Dear colleague,

A hole that starts at the valence-band edge of your drift region reaches the ionisation threshold before it loses its energy with probability

$$
P=\frac{e^{-ru}-r\,e^{-u}}{1-r},\qquad r=\frac{\lambda}{\lambda_E},\qquad u=\frac{E_i}{q\mathcal E\lambda}.
$$

Below I derive this twice, first by following a single hole and then by balancing steady currents. After that I set out what each route assumes, and apply the result to a model of 4H-SiC holes at 2 × 10⁶ V/cm.

## Conventions and the model

The symbol $q$ is the positive elementary charge, $\mathcal E$ is the magnitude of a uniform field, and $x$ is the displacement of the hole along the field. Hole energy is counted from the valence-band edge into the band, so that it is positive. The threshold energy is $E_i$.

The model has these premises.

1. The hole starts at $x=0$ with zero energy and moves along the field without collisions. I call this the ballistic phase.
2. The ballistic phase ends at the first momentum-relaxing collision. The chance of that collision in a short distance $dx$ is $dx/\lambda$, with $\lambda$ constant.
3. The collision randomises the direction of motion and leaves the energy unchanged. The hole then advances along the field at a drift velocity. I call this the drift phase. Further momentum-relaxing collisions are contained in the drift velocity.
4. In the drift phase, the chance of energy relaxation in a short distance $dx$ along the field is $dx/\lambda_E$, with $\lambda_E$ constant. Energy relaxation does not act in the ballistic phase.
5. A hole that undergoes energy relaxation has failed in this attempt and is no longer counted.

Until energy relaxation occurs, the field's work is the sole change in the hole's energy. At displacement $x$ the energy is therefore $q\mathcal E x$ in both phases, and the threshold lies at

$$
\ell=\frac{E_i}{q\mathcal E}.
$$

It follows that $\ell/\lambda=u$ and $\ell/\lambda_E=ru$. The question becomes: what is the probability that a hole covers the distance $\ell$ without energy relaxation?

## First route: the history of one hole

Let $S(x)$ be the probability that the hole is still ballistic at $x$. To be ballistic at $x+dx$, it must be ballistic at $x$ and escape a collision in $dx$:

$$
S(x+dx)=S(x)\left(1-\frac{dx}{\lambda}\right).
$$

Hence $dS/dx=-S/\lambda$. With $S(0)=1$ this gives $S(x)=e^{-x/\lambda}$. The same argument, applied to the drift phase, gives the probability $e^{-y/\lambda_E}$ of drifting through a distance $y$ without energy relaxation.

A successful hole has one of two kinds of history, and no history belongs to both.

**No collision before threshold.** The hole is ballistic all the way to $\ell$. The probability is

$$
P_b=e^{-\ell/\lambda}=e^{-u}.
$$

**A first collision before threshold.** The hole is ballistic up to $x$, collides between $x$ and $x+dx$, and drifts through the remaining distance $\ell-x$ without energy relaxation. The probability of this history is the product

$$
e^{-x/\lambda}\;\frac{dx}{\lambda}\;e^{-(\ell-x)/\lambda_E}.
$$

First collisions at different positions exclude one another, so their probabilities add:

$$
P_d=\int_0^{\ell}\frac{dx}{\lambda}\,e^{-x/\lambda}\,e^{-(\ell-x)/\lambda_E}.
$$

Put $s=x/\lambda$. Then $dx/\lambda=ds$, the upper limit becomes $u$, and $(\ell-x)/\lambda_E=r(u-s)$. For $r\neq1$,

$$
\begin{aligned}
P_d&=\int_0^u e^{-s}\,e^{-r(u-s)}\,ds\\
&=e^{-ru}\int_0^u e^{-(1-r)s}\,ds\\
&=e^{-ru}\,\frac{1-e^{-(1-r)u}}{1-r}\\
&=\frac{e^{-ru}-e^{-u}}{1-r}.
\end{aligned}
$$

The total probability is the sum of the two parts:

$$
\begin{aligned}
P=P_b+P_d&=\frac{(1-r)e^{-u}+e^{-ru}-e^{-u}}{1-r}\\
&=\frac{e^{-ru}-r\,e^{-u}}{1-r}.
\end{aligned}
$$

For $r=1$ the integrand in $P_d$ is the constant $e^{-u}$, so $P_d=u\,e^{-u}$ and $P=(1+u)e^{-u}$.

## Second route: the balance of steady currents

Now replace the single hole by a steady stream injected at $x=0$ with zero energy. No survival probability is needed, and no sum over collision positions.

At each $x$ there are two groups of holes. The ballistic group has density $n_b$, velocity $v_b$ and momentum relaxation time $\tau_m$. The drifting group has density $n_d$, drift velocity $v_d$ and energy relaxation time $\tau_E$. Their particle currents per unit area are $J_b=n_bv_b$ and $J_d=n_dv_d$.

In the steady state, the change of each current along $x$ equals the rate at which holes enter that group less the rate at which they leave it, per unit volume:

$$
\frac{dJ_b}{dx}=-\frac{n_b}{\tau_m},\qquad
\frac{dJ_d}{dx}=\frac{n_b}{\tau_m}-\frac{n_d}{\tau_E}.
$$

Define $\lambda=v_b\tau_m$ and $\lambda_E=v_d\tau_E$. The velocities and times may vary with energy, provided that these two products stay constant. Since $n_b/\tau_m=J_b/\lambda$ and $n_d/\tau_E=J_d/\lambda_E$, the balance in the scaled distance $w=x/\lambda$ reads

$$
J_b'=-J_b,\qquad J_d'=J_b-rJ_d,
$$

where the prime means $d/dw$.

The quantity to follow is the total current of holes that have kept their energy, $J=J_b+J_d$. Adding the two equations gives

$$
J'=-rJ_d.
$$

The transfer between the groups has cancelled, and energy relaxation of the drifting group remains. Differentiate once more and substitute for $J_d'$:

$$
J''=-rJ_d'=-rJ_b+r^2J_d.
$$

Now eliminate the separate currents. With $J_b=J-J_d$,

$$
J''=-rJ+r(1+r)J_d,
$$

and with $rJ_d=-J'$,

$$
J''+(1+r)J'+rJ=0.
$$

At $x=0$ all injected holes are ballistic. Let the injected current be $J_0$. Then $J(0)=J_0$, and because $J_d(0)=0$, the equation $J'=-rJ_d$ gives $J'(0)=0$.

A trial solution $e^{kw}$ requires

$$
k^2+(1+r)k+r=(k+1)(k+r)=0,
$$

so $k=-1$ or $k=-r$. For $r\neq1$ the general solution is

$$
\frac{J(w)}{J_0}=A\,e^{-rw}+B\,e^{-w}.
$$

The two conditions at the start are

$$
A+B=1,\qquad rA+B=0.
$$

Subtracting the second from the first gives $(1-r)A=1$. Therefore

$$
A=\frac{1}{1-r},\qquad B=-\frac{r}{1-r}.
$$

The threshold lies at $w=\ell/\lambda=u$. In the steady state, the fraction of injected holes that arrive there with their energy intact is the ratio of the two currents:

$$
P=\frac{J(u)}{J_0}=\frac{e^{-ru}-r\,e^{-u}}{1-r}.
$$

For $r=1$ the two roots coincide. The general solution is then $(A+Bw)e^{-w}$, and the same starting conditions give $A=B=1$. This reproduces $P=(1+u)e^{-u}$.

The initial conditions also fix the behaviour at small $u$. Since $J''(0)=-rJ_0$,

$$
P=1-\frac{r u^2}{2}+O(u^3).
$$

The linear term is absent because a failure takes two events in succession: a momentum-relaxing collision and then energy relaxation.

## What each route assumes

Both routes use the five premises of the model, a uniform field and constant $\lambda$ and $\lambda_E$. Their agreement therefore checks the mathematics, while the shared premises remain premises. Beyond these, the routes ask for different things.

**The first route** assumes that the distance drifted before energy relaxation is statistically independent of the distance travelled before the first collision. This permits the product of probabilities under the integral. The route needs no steady stream, no densities and no relaxation times. Its structure also survives a change in the statistics. If $S_b(x)$ and $S_d(y)$ are any smooth survival probabilities for the two phases, still independent of each other, the same division into histories gives

$$
P=S_b(\ell)+\int_0^\ell\left(-\frac{dS_b}{dx}\right)S_d(\ell-x)\,dx.
$$

The exponential forms enter when this integral is evaluated.

**The second route** assumes a steady state, a common velocity for each group at a given $x$, and loss rates proportional to density. The last condition means that the holes do not affect one another's scattering. It also assumes that the loss rate of the drifting group depends on its local density alone, and not on where its members had their first collision. Diffusion is left out of $J_d$. The two first-order balance equations stay valid if $\lambda$ and $\lambda_E$ vary with $x$. Constancy enters when they are combined into an equation with constant coefficients.

**The shared fourth premise** sets the prefactor. To see this, let energy relaxation act in the ballistic phase too, with the same length $\lambda_E$. The balance becomes

$$
J_b'=-(1+r)J_b,\qquad J_d'=J_b-rJ_d.
$$

The sum is now $J'=-rJ$, and the probability would be $e^{-ru}$. The lucky-drift result exceeds this by

$$
P-e^{-ru}=r\,\frac{e^{-ru}-e^{-u}}{1-r}=rP_d,
$$

which is positive for $u>0$, because $P_d$ is an integral of a positive function. The excess is thus the consequence of protecting the hole from energy relaxation until its first collision.

The effect of this protection is plotted as the two probabilities $P$ and $e^{-ru}$ against $u$, with $r$ held at 0.250, the value used for the 4H-SiC model below. Both curves start at 1, but $P$ starts with zero slope while $e^{-ru}$ falls at once, and $P$ stays above it from there on.

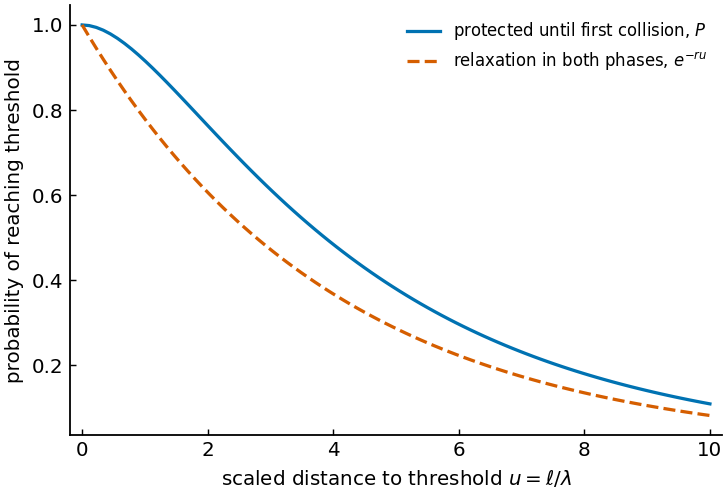

## 4H-SiC holes in this model

For the gap I take the compiled value $E_g=$ 3.26 eV (Deguchi 2016). The threshold is an assumed multiple of it, $E_i=$ 1.5 $E_g$, which gives 4.89 eV. The assumed lengths are $\lambda=$ 3 nm and $\lambda_E=$ 12 nm, so $r=$ 0.250. The probabilities that follow belong to this model. I add a second field of 4 × 10⁶ V/cm and keep both lengths the same there.

| Quantity | 2 × 10⁶ V/cm | 4 × 10⁶ V/cm |
|---|---|---|
| Distance to threshold $\ell$ (nm) | 24.4 | 12.2 |
| $u$ | 8.15 | 4.08 |
| Ballistic part $P_b$ | 2.89 × 10⁻⁴ | 0.0170 |
| Part with a collision $P_d$ | 0.173 | 0.459 |
| Total $P$ | 0.174 | 0.476 |

At the lower field the ballistic histories supply 0.166 percent of the successes. The rest come from holes that have collided and kept their energy. The single exponential $e^{-ru}$ would give 0.130 there, so the full result is larger by a factor of 1.33.

## What a slope tells you

Suppose you know $P$ as a function of field and plot $\ln P$ against $1/\mathcal E$. With $E_i$ and both lengths fixed, this is a plot against $\ell$ up to a constant scale. From $J'=-rJ_d$ at the threshold, and from $J_d(u)/J_0=P_d$,

$$
-\frac{d\ln P}{d\ell}=\frac{1}{\lambda_E}\,\frac{P_d}{P}.
$$

If you interpreted the local slope as that of a single exponential $e^{-\ell/\lambda_{\rm app}}$, you would obtain

$$
\lambda_{\rm app}=\lambda_E\,\frac{P}{P_d}.
$$

Because $P=P_b+P_d$ and $P_b>0$, this apparent length is larger than $\lambda_E$. In the model it is 12.02 nm at the lower field and 12.44 nm at the higher one.

Two fields give an average of the same kind. Let $\ell_1,P_1$ belong to the lower field and $\ell_2,P_2$ to the higher one. The estimate

$$
\lambda_{12}=\frac{\ell_1-\ell_2}{\ln(P_2/P_1)}
$$

also exceeds $\lambda_E$, because the slope is smaller than $1/\lambda_E$ throughout the interval. Here it is 12.13 nm, against the 12 nm put into the model.

Two ambiguities remain even with perfect data for $P$. The first appears when the result is written in lengths:

$$
P=\frac{\lambda_E\,e^{-\ell/\lambda_E}-\lambda\,e^{-\ell/\lambda}}{\lambda_E-\lambda}.
$$

Exchanging $\lambda$ and $\lambda_E$ changes the sign of both numerator and denominator, and leaves $P$ as it was. A fit can therefore yield a pair of lengths, but it cannot say which of them belongs to momentum and which to energy. That assignment needs a separate piece of information.

The second ambiguity concerns the threshold. The field dependence of $P$ contains the parameters through $E_i/\lambda$ and $E_i/\lambda_E$. If you multiply $E_i$ and both lengths by the same factor, $P$ is unchanged at every field. A fit to $P(\mathcal E)$ alone therefore cannot give either length in nanometres.